# Observed order and Richardson extrapolation: solution key

**Conventions.** A simulator returns an output $f(h)$ on a mesh of relative width $h$. The fine, medium and coarse meshes have widths $h$, $rh$ and $r^2h$ with constant $r>1$, and their outputs are $f_1$, $f_2$ and $f_3$. The mesh-free limit is $f_*$. The differences are $d_1=f_2-f_1$ and $d_2=f_3-f_2$.

## Problem 1. Three outputs, three unknowns

Let $f(h)=f_*+Ch^p$ with $C\neq0$ and $p>0$, where $f_*$, $C$ and $p$ are unknown. Find $p$ and $f_*$ from the three outputs.

**Solution.** Subtraction removes $f_*$:

$$d_1=Ch^p(r^p-1),\qquad d_2=Ch^p\,r^p(r^p-1).$$

Division removes $C$ and leaves $d_2/d_1=r^p$. Since $r^p>1$, the two differences have the same sign and the logarithm exists:

$$p=\frac{\ln\left[(f_3-f_2)/(f_2-f_1)\right]}{\ln r}.$$

The first difference also gives $Ch^p=d_1/(r^p-1)$. Hence

$$f_*=f_1-Ch^p=f_1+\frac{f_1-f_2}{r^p-1}.$$

Inserting $r^p=d_2/d_1$ gives the same value without $p$:

$$f_*=f_1-\frac{d_1^2}{d_2-d_1}.$$

## Problem 2. The next term of the error

Now let $f(h)=f_*+Ch^p+Dh^q+o(h^q)$ with $q>p>0$ and $C\neq0$. Call the results of the two formulas of Problem 1 the observed order $\hat p$ and the extrapolated value $\hat f$. Find their leading errors as $h\to0$.

**Solution.** Write $a=r^p$, $b=r^q$, $\beta=(b-1)/(a-1)$ and $\varepsilon=(D/C)h^{q-p}$. All remainders below are $o(h^{q-p})$ inside the brackets:

$$d_1=Ch^p(a-1)\left[1+\beta\varepsilon+\dots\right],$$

$$d_2=Ch^p\,a(a-1)\left[1+\frac{b}{a}\beta\varepsilon+\dots\right].$$

The logarithm of the quotient, divided by $\ln r$, is

$$\hat p=p+\frac{D}{C}\,h^{q-p}\,\frac{(r^q-1)(r^{q-p}-1)}{(r^p-1)\ln r}+o(h^{q-p}).$$

For the extrapolated value, subtract the two differences:

$$d_2-d_1=Ch^p(a-1)^2\left[1+\beta^2\varepsilon+\dots\right],$$

$$\frac{d_1^2}{d_2-d_1}=Ch^p\left[1+(2\beta-\beta^2)\varepsilon+\dots\right].$$

Since $f_1-f_*=Ch^p[1+\varepsilon+\dots]$,

$$\hat f-f_*=(1-\beta)^2Dh^q+o(h^q),\qquad 1-\beta=-\frac{r^q-r^p}{r^p-1}.$$

The term in $h^p$ has gone. If $p$ is known beforehand and is used in place of $\hat p$, the value $f_1-d_1/(a-1)$ has the error $(1-\beta)Dh^q+o(h^q)$.

## Problem 3. Breakdown of a model diode

A one-sided p$^+$n model diode stands in for a 4H-SiC diode. Its n side has donor density $N$ and permittivity $\epsilon$, and is depleted for $0<x<W$. The built-in potential is set to zero. Electrons and holes have the same ionisation coefficient $\alpha=A\,e^{-B/E}$, where $E$ is the field magnitude. Reduce the breakdown condition to one equation for $y=E_m/B$, where $E_m$ is the field at $x=0$.

**Solution.** Let $j_n$ and $j_p$ be the magnitudes of the electron and hole current densities. In the steady state their sum $J$ is constant, and without recombination $dj_n/dx=\alpha J$. Integration over the depleted layer, with $j_n(W)=J-j_p(W)$, gives

$$J\left(1-\int_0^W\alpha\,dx\right)=j_n(0)+j_p(W).$$

The right side is the injected current density. For a fixed positive injection, $J$ diverges when the integral reaches 1, which defines breakdown.

Gauss's law gives $E=qN(W-x)/\epsilon$. Therefore $E_m=qNW/\epsilon$, and the reverse voltage is

$$V=\frac{E_mW}{2}=V_0y^2,\qquad V_0=\frac{\epsilon B^2}{2qN}.$$

With $t=E/B$ as integration variable, breakdown requires

$$K F(y)=1,\qquad F(y)=\int_0^y e^{-1/t}\,dt,\qquad K=\frac{A\epsilon B}{qN}.$$

Integration by parts gives $F(y)=y\,e^{-1/y}-E_1(1/y)$ with $E_1(z)=\int_z^\infty e^{-s}s^{-1}ds$. Since $F'(y)=e^{-1/y}>0$ and $F$ grows from 0 without bound, there is one root $y_*$. The mesh-free breakdown voltage is $V_*=V_0y_*^2$.

## Problem 4. The order of the mesh error

The simulator divides the depleted layer into $n$ equal cells, so $h=1/n$, and evaluates the ionisation integral by the trapezoidal rule. Show that its breakdown voltage $V_n$ has the form required in Problem 2, and find $p$, $q$ and $C$.

**Solution.** The field is linear in $x$, so the nodes are equally spaced in $t$ with step $y/n$. The integrand $g(t)=e^{-1/t}$, with $g(0)=0$, contributes nothing at the lower end. The rule replaces $F$ by

$$S_n(y)=\frac{y}{n}\left[\frac{e^{-1/y}}{2}+\sum_{j=1}^{n-1}e^{-n/(yj)}\right].$$

Each term increases with $y$, so $KS_n(y)=1$ has one root $y_n$.

All right-hand derivatives of $g$ vanish at $t=0$. The Euler–Maclaurin formula therefore has contributions from the upper end alone. With $g'(y)=e^{-1/y}/y^2$,

$$S_n(y)=F(y)+\frac{h^2}{12}e^{-1/y}+h^4R(y)+O(h^6),$$

where $R$ is smooth and the remainder is uniform for $y$ near $y_*$. Because $F'(y_*)>0$, the implicit function theorem gives $y_n$ as a series in $h^2$ up to $O(h^6)$. Its first coefficient follows from

$$F'(y_*)(y_n-y_*)+\frac{h^2}{12}e^{-1/y_*}=O(h^4).$$

The exponentials cancel, since $F'(y_*)=e^{-1/y_*}$:

$$y_n=y_*-\frac{h^2}{12}+O(h^4).$$

Squaring and multiplying by $V_0$ gives

$$V_n=V_*-\frac{V_0y_*}{6}h^2+Dh^4+O(h^6).$$

Thus $p=2$, $q=4$ and $C=-V_0y_*/6$, with some constant $D$.

## Problem 5. Three meshes for the breakdown voltage

The model diode has a given donor density $N=$ 10¹⁶ cm$^{-3}$. The assumed parameters are the relative permittivity 10, $A=$ 2 × 10⁶ cm$^{-1}$ and $B=$ 1.5 × 10⁷ V/cm. Compute the breakdown voltage with 40, 20 and 10 cells. Find the observed order and the extrapolated voltage, and check them against the mesh-free root.

**Solution.** The parameters give $K=$ 1.658 × 10⁴ and $V_0=$ 62.17 kV. The roots of $KS_n(y)=1$ give the outputs below.

| Mesh | Cells | $V_n$ (V) | $V_n-V_*$ (V) |
|---|---|---|---|
| fine, $f_1$ | 40 | 1784.217 | -1.096 |
| medium, $f_2$ | 20 | 1780.943 | -4.370 |
| coarse, $f_3$ | 10 | 1768.064 | -17.250 |

The last column uses the mesh-free root $y_*=$ 0.16946, which gives $V_*=$ 1785.313 V. It serves as the check and does not enter the extrapolation.

The mesh ratio is $r=2$. The differences are $f_3-f_2=$ -12.880 V and $f_2-f_1=$ -3.274 V. They have the same sign, and

$$\hat p=\frac{\ln\left[(f_3-f_2)/(f_2-f_1)\right]}{\ln 2}$$

equals 1.976. This lies within 0.05 of the order 2 derived in Problem 4.

The extrapolated breakdown voltage is

$$\hat f=f_1+\frac{f_1-f_2}{2^{\hat p}-1},$$

which equals **1785.333 V**. Its error $\hat f-V_*$ is 0.0197 V, less than a tenth of the fine-mesh error in magnitude.

The extrapolation continues the power law of Problem 1, with the observed order $\hat p$, through the three outputs to $h=0$. The plot shows this curve against the relative cell width $h=1/n$ for the model diode with $N=$ 10¹⁶ cm$^{-3}$, relative permittivity 10, $A=$ 2 × 10⁶ cm$^{-1}$ and $B=$ 1.5 × 10⁷ V/cm. The curve flattens towards $h=0$ and ends at $\hat f$, which cannot be told from the mesh-free $V_*$ on this scale.

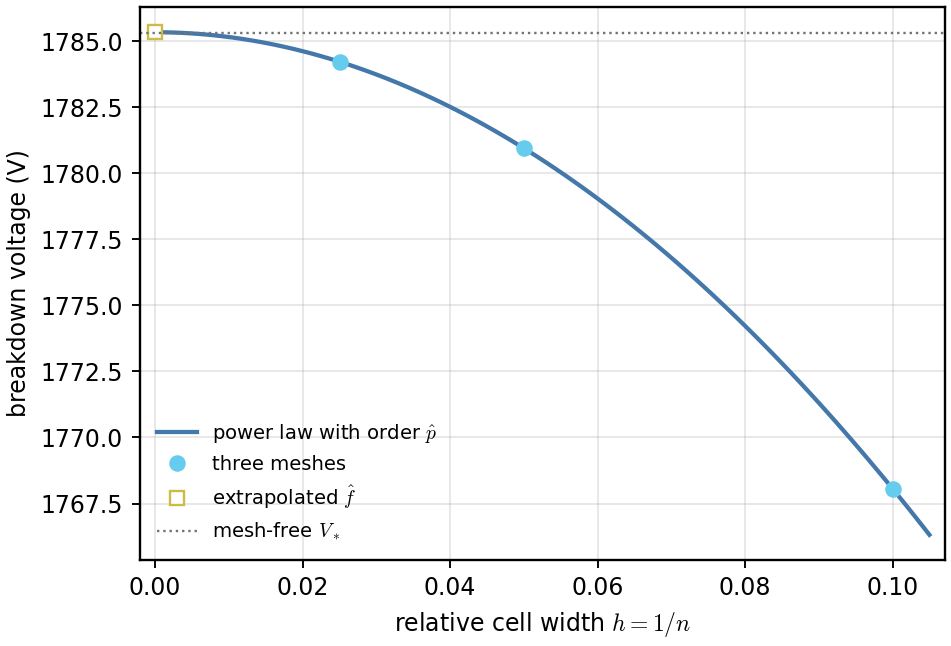

With the derived order $p=2$ in place of $\hat p$, the value is $f_1+(f_1-f_2)/3=$ 1785.309 V, with error -0.0049 V. This error is smaller in magnitude than that of $\hat f$. Problem 2 gives the reason: for $r=2$, $p=2$ and $q=4$ the leading errors are $16Dh^4$ with the observed order and $-4Dh^4$ with the known order.

These voltages belong to the model diode with its assumed parameters. The extrapolation removes the leading mesh error and leaves the errors of the model's parameters unchanged.